# Appendix: How a strongly coupled polaron responds to mass, phonon frequency and screening

## A.1 Model and question

An electron sits in the conduction band of a model polar oxide. The band is isotropic and parabolic with mass $m$, the crystal is infinite, the temperature is zero, and the electron couples to one dispersionless longitudinal optical branch of angular frequency $\omega$. The Fröhlich coupling constant is, in SI units,

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar\,\kappa}\sqrt{\frac{m}{2\hbar\omega}},\qquad \frac1\kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s},$$

where $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static dielectric constants. The starting point is $\alpha=$ 10, with an assumed phonon energy $\hbar\omega=$ 50 meV. Energies are counted from the band edge, without the phonon zero-point energy.

**Question.** The parameters $m$, $\omega$ and $1/\kappa$ are treated as independent, and one is changed at a time. Which way does the polaron ground-state energy move, and how far, if

1. $m$ rises by one tenth,
2. $\omega$ rises by one tenth,
3. $1/\kappa$ falls by one tenth,
4. $1/\kappa$ falls to one hundredth of its starting value,
5. $\omega$ rises by one tenth after change 4 has been made?

## A.2 The two limits of the Feynman model

Feynman's trial model ties the electron by a spring to a fictitious mass. The relative motion has frequency $v\omega$; with the electron held fixed, the fictitious mass oscillates at $w\omega$, and $v\ge w$. The variational principle gives an upper bound to the ground-state energy, in units of $\hbar\omega$:

$$E(v,w)=\frac{3(v-w)^2}{4v}-A,$$

$$A=\frac{\alpha v}{\sqrt\pi}\int_0^\infty\frac{e^{-\tau}\,d\tau}{\sqrt{w^2\tau+\frac{v^2-w^2}{v}\left(1-e^{-v\tau}\right)}}.$$

The parameters $v$ and $w$ are chosen to minimise $E$.

**Weak coupling.** Put $v=(1+\epsilon)w$ with $\epsilon$ of order $\alpha$. To first order in $\epsilon$,

$$A=\alpha\left[1+\epsilon(1-P)\right],$$

$$P=\frac{1}{w\sqrt\pi}\int_0^\infty e^{-\tau}\,\frac{1-e^{-w\tau}}{\tau^{3/2}}\,d\tau=\frac{2}{w}\left(\sqrt{1+w}-1\right).$$

The first term of $E$ is $\tfrac34w\epsilon^2$ to second order. Minimising over $\epsilon$ gives

$$\epsilon=\frac{2\alpha(1-P)}{3w},\qquad E=-\alpha-\frac{\alpha^2(1-P)^2}{3w}.$$

With $s=\sqrt{1+w}$ the factor $(1-P)^2/w$ becomes $(s-1)/(s+1)^3$, which is largest at $s=2$. Hence $w\to3$, $v\to3+2\alpha/9$ and

$$E=-\alpha-\frac{\alpha^2}{81}+O(\alpha^3).$$

**Strong coupling.** Take $v\gg1$ with $w$ of order one. The root in $A$ is then expanded about $\sqrt{v(1-e^{-v\tau})}$. The leading integral is a beta function,

$$\int_0^\infty\frac{e^{-\tau}\,d\tau}{\sqrt{1-e^{-v\tau}}}=\frac1v\,B\!\left(\frac1v,\frac12\right)=1+\frac{2\ln2}{v}+O(v^{-2}),$$

and the term $w^2\tau$ contributes $-w^2/(2v)$. Therefore

$$A=\alpha\sqrt{\frac v\pi}\left[1+\frac{2\ln2-w^2/2}{v}+O(v^{-2})\right].$$

The leading part of the energy is $\tfrac34v-\alpha\sqrt{v/\pi}$. Its minimum lies at $v=4\alpha^2/(9\pi)$ and has the value $-\alpha^2/(3\pi)$. At this $v$ the factor $\alpha/\sqrt{\pi v}$ equals $3/2$, so the terms of order one add up to

$$-\frac{3w}{2}-3\ln2+\frac{3w^2}{4}.$$

They are smallest at $w=1$, which gives

$$E=-\frac{\alpha^2}{3\pi}-C+O(\alpha^{-2}),\qquad C=3\ln2+\frac34.$$

## A.3 Prediction by reasoning

The energy in physical units is $\mathcal E=\hbar\omega E$. The definition of $\alpha$ gives

$$G\equiv\alpha^2\hbar\omega=\frac{m}{2\hbar^2}\left(\frac{e^2}{4\pi\varepsilon_0\kappa}\right)^2,$$

from which $\omega$ has dropped out. The two limits become

$$\mathcal E_{\rm strong}=-\frac{G}{3\pi}-C\hbar\omega,\qquad \mathcal E_{\rm weak}=-\sqrt{G\hbar\omega}-\frac{G}{81}.$$

At the starting point the two strong-coupling terms have magnitudes of 10.6 and 2.83 in units of $\hbar\omega$, so the first is the larger.

1. **Heavier band mass.** $G$ grows by one tenth and the second term stays. The energy falls by one tenth of the larger term.
2. **Higher phonon frequency.** The coupling constant $\alpha$ decreases, which suggests weaker binding. But $G$ is unchanged, and $C\hbar\omega$ grows. The energy falls, by one tenth of the smaller term.
3. **Smaller $1/\kappa$.** $G$ depends on the square of $1/\kappa$ and drops to $(9/10)^2$ of its value. The energy rises, by nearly one fifth of the larger term.
4. **$1/\kappa$ at one hundredth.** Now $\alpha=$ 0.100, and the weak-coupling limit replaces the strong one. The energy rises almost to the band edge. The constant $C$ must not be carried over, since the weak-coupling energy vanishes with $\alpha$.
5. **Higher frequency at weak coupling.** The energy falls again, now through $\sqrt{G\hbar\omega}$, while the term $G/81$ stays.

Among the first three changes, the third therefore has the largest effect and the second the smallest.

## A.4 Calculation

The limiting formulas give these shifts:

$$\Delta\mathcal E_1=-\frac{1}{10}\,\frac{\alpha^2}{3\pi}\,\hbar\omega,\qquad
\Delta\mathcal E_2=-\frac{C}{10}\,\hbar\omega,$$

$$\Delta\mathcal E_3=+\frac{19}{100}\,\frac{\alpha^2}{3\pi}\,\hbar\omega,$$

$$\Delta\mathcal E_4=\left(\frac{\alpha^2}{3\pi}+C-\alpha'-\frac{\alpha'^2}{81}\right)\hbar\omega,$$

$$\Delta\mathcal E_5=-\alpha'\left(\sqrt{\frac{11}{10}}-1\right)\hbar\omega.$$

Here $\alpha$ and $\omega$ are the starting values and $\alpha'=\alpha/100$.

For comparison, the full functional $E(v,w)$ is evaluated by quadrature with $\tau=u^2$. At the starting point and after changes 1 to 3 it is minimised numerically over $v$ and $w$. At weak coupling it is evaluated at $w=3$ and $v=3+2\alpha/9$, with $\alpha$ the coupling constant then in force. After changes 2 and 5 the result is multiplied by the new phonon energy.

| Change | New $\alpha$ | Shift from the limits (meV) | Shift from the functional (meV) |
|---|---:|---:|---:|
| 1. $m$ up by one tenth | 10.5 | −53.1 | −52.8 |
| 2. $\omega$ up by one tenth | 9.53 | −14.1 | −14.7 |
| 3. $1/\kappa$ down by one tenth | 9.00 | 101 | 100 |
| 4. $1/\kappa$ down to one hundredth | 0.100 | 667 | 670 |
| 5. $\omega$ up by one tenth after change 4 | 0.0953 | −0.244 | −0.244 |

A negative shift means a deeper ground state. Shifts 1 to 4 are counted from the starting point, shift 5 from the state after change 4. In every row the two results have the same sign and agree within one twentieth.

Which of the three parameters moves the strongly coupled ground state most, and in which direction? The curves give the shift from the strong-coupling formula when $m$, $\omega$ or $1/\kappa$ alone is varied about the starting point, $\alpha=$ 10 and $\hbar\omega=$ 50 meV, and the points give the shifts from the functional for changes 1 to 3. All three curves fall, so an increase of any of the parameters deepens the ground state; the curve for $1/\kappa$ is the steepest and that for $\omega$ the flattest.

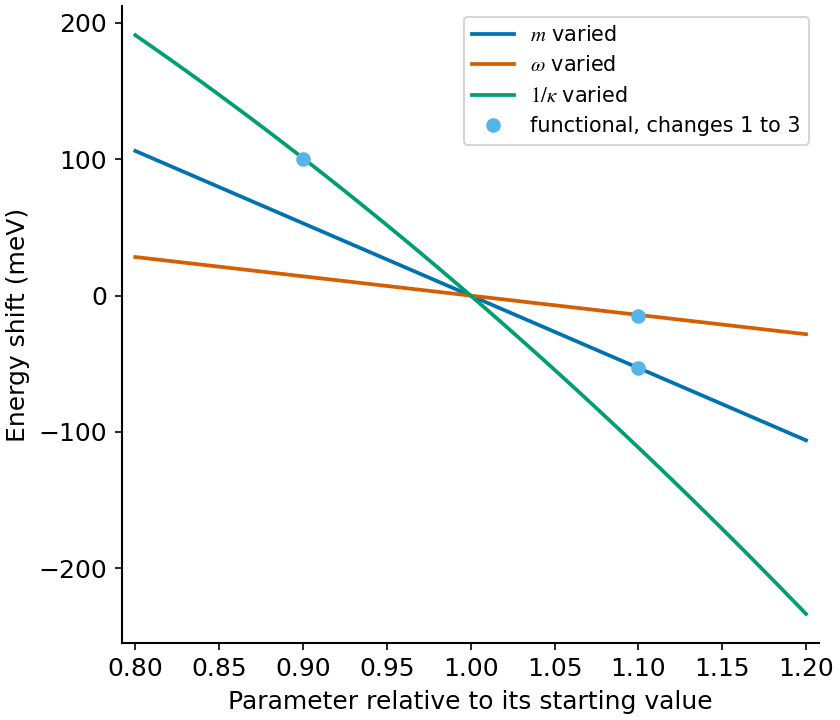

At the starting point the numerical minimum lies at $v=$ 12.5 and $w=$ 1.21, with $E=$ −13.49. The strong-coupling formula gives $E=$ −13.44.

The frequency changes show the difference between the regimes. By the limiting formulas, the same rise of $\omega$ deepens the ground state by 2.1 percent at the starting point and by 4.9 percent at weak coupling. At strong coupling the leading term is fixed by $m$ and $\kappa$ alone, and the frequency enters through the constant $C$. At weak coupling the leading term itself carries the factor $\sqrt{\omega}$.